\paragraph{Wrong attempt: weight fraction put in place of molecules per site.}
The premises here are sound; the error enters afterwards. Divide a novolac film into lattice cells. A fraction $p_0$ of them is hydrophilic, each such cell holding one phenolic hydroxyl. Let $p$ be the fraction of cells that are hydrophilic and unblocked, and let $p_c<p_0$ be the percolation threshold. The dissolution rate is taken as
\begin{equation}
R=\begin{cases} C\,(p-p_c)^2, & p>p_c,\\ 0, & p\le p_c. \end{cases}
\label{eq:rate}
\end{equation}
Each diazonaphthoquinone molecule blocks $m$ hydroxyls. The film contains a weight fraction $w$ of inhibitor, so the attempt writes
\begin{equation}
p=p_0(1-m\,w)\qquad\text{(wrong)}
\label{eq:wrongp}
\end{equation}
and obtains, up to arrest,
\begin{equation}
\frac{R}{R_0}=\left(1-\frac{m\,w}{1-p_c/p_0}\right)^2\qquad\text{(wrong)},
\label{eq:wrongR}
\end{equation}
where $R_0$ is the rate without inhibitor. With the assumed values $p_0=0.6$, $p_c=0.3$ and $m=4$, the wrong answer is that dissolution stops at $w=12.5\,\%$.

\paragraph{Symptom: the molar mass is missing.}
Replace the inhibitor by one that is twice as heavy but still blocks $m$ hydroxyls per molecule. At the same $w$ the film now holds half as many inhibitor molecules, so half as many hydroxyls are blocked and $p$ must rise. Equation~\eqref{eq:wrongR} returns the same rate as before. It therefore contradicts the premise that blocking is counted per molecule.

\paragraph{Faulty line.}
The fault is in equation~\eqref{eq:wrongp}. The factor $m$ is a number of hydroxyls per molecule, so it must multiply a number of molecules per hydroxyl. The weight fraction is a mass per mass of film, and the product $m\,w$ is not the blocked fraction of the hydroxyls.

\paragraph{Mended derivation, first gap: what $x$ counts.}
Let $x$ be the number of inhibitor molecules per hydroxyl of the resin, blocked or not. Three premises are needed. No hydroxyl is blocked twice; the inhibitor adds no cells to the lattice; and blocking leaves $C$ and $p_c$ unchanged. Then $m\,x$ is the blocked fraction of the hydroxyls, and for $m\,x\le 1$
\begin{equation}
p=p_0(1-m\,x).
\label{eq:p}
\end{equation}

\paragraph{Second gap: how the threshold enters the law.}
Insert equation~\eqref{eq:p} into equation~\eqref{eq:rate} and divide by $R_0=C(p_0-p_c)^2$. The prefactor cancels:
\begin{equation}
\frac{R}{R_0}=\left(\frac{p_0-p_c-p_0\,m\,x}{p_0-p_c}\right)^2
=\left(1-\frac{x}{x^*}\right)^2,
\qquad x^*=\frac{1-p_c/p_0}{m}.
\label{eq:law}
\end{equation}
This holds for $0\le x\le x^*$. Beyond $x^*$ the rate is zero by equation~\eqref{eq:rate}; the rising branch of the parabola does not belong to the law.

\paragraph{Third gap: from molecules to weight.}
Let $M_I$ be the mass of an inhibitor molecule and $M_s$ the mass of resin per hydroxyl. Unit mass of film contains $w/M_I$ inhibitor molecules and $(1-w)/M_s$ hydroxyls. Hence
\begin{equation}
x=\frac{w}{1-w}\,\frac{M_s}{M_I},
\qquad
w^*=\frac{x^*M_I}{M_s+x^*M_I},
\label{eq:convert}
\end{equation}
where $w^*$ is the weight fraction at arrest. Eliminating the masses from equation~\eqref{eq:law} gives
\begin{equation}
\frac{R}{R_0}=\left(\frac{1-w/w^*}{1-w}\right)^2,\qquad 0\le w\le w^*.
\label{eq:weightlaw}
\end{equation}
The denominator appears because added inhibitor displaces resin from the unit mass. Thus $\sqrt{R/R_0}$ is linear in $x$ but not in $w$.

\paragraph{Size of the error for diazonaphthoquinone in novolac.}
Take the phenyl ester of diazonaphthoquinone sulfonic acid, C$_{16}$H$_{10}$N$_2$O$_4$S, with $M_I=326.33$ amu. Model the resin by the cresol novolac repeat unit C$_8$H$_8$O, with one hydroxyl and $M_s=120.15$ amu. The assumed $p_0$, $p_c$ and $m$ are kept, so the results are those of the model.

Equation~\eqref{eq:law} gives $x^*=0.125$ molecules per hydroxyl, and equation~\eqref{eq:convert} turns this into $w^*=25.3\,\%$. The wrong arrest loading is 0.493 times the correct one. At that wrong loading the unblocked fraction is still $p=0.474$, above the threshold, and the film dissolves at 33.5\,\% of its uninhibited rate.

The conversion from molecules to weight, equation~\eqref{eq:convert}, separates the two curves of $R/R_0$ against $w$, plotted for $p_0=0.6$, $p_c=0.3$, $m=4$, $M_I=326.33$ amu and $M_s=120.15$ amu. The wrong curve falls more steeply from the start and reaches zero at 12.5\,\%, while the correct one reaches it only at 25.3\,\%. Between these loadings the wrong law predicts arrest for a film that still dissolves.

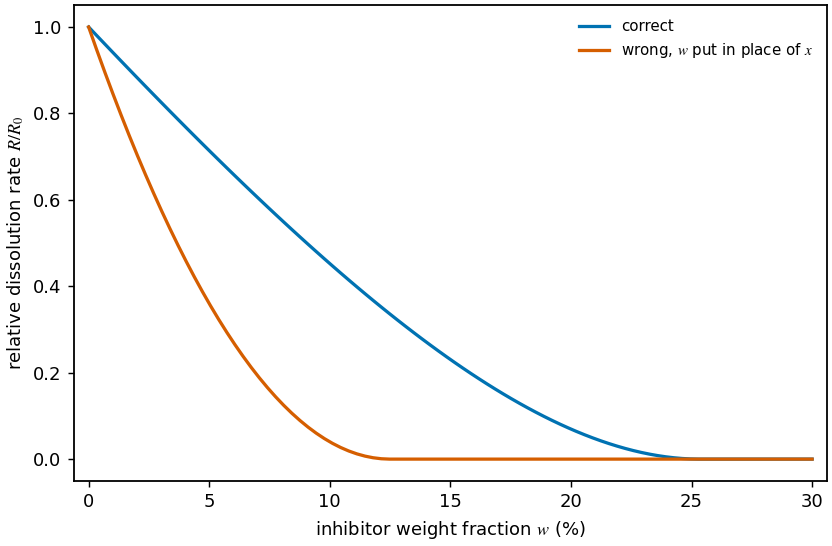

At a loading of $w=10\,\%$ the comparison is:
\begin{center}
\begin{tabular}{lc}
 & $R/R_0$ \\
\hline
Wrong, equation~\eqref{eq:wrongR} & 0.0400 \\
Correct, equation~\eqref{eq:weightlaw} & 0.453
\end{tabular}
\end{center}
The slip understates the rate by a factor of 11.3.

The initial slopes show where the error comes from. The correct slope of $R/R_0$ against $w$ at $w=0$ is $-2M_s/(M_I x^*)$, whereas equation~\eqref{eq:wrongR} gives $-2/x^*$. The wrong slope is too steep by the factor $M_I/M_s=2.72$.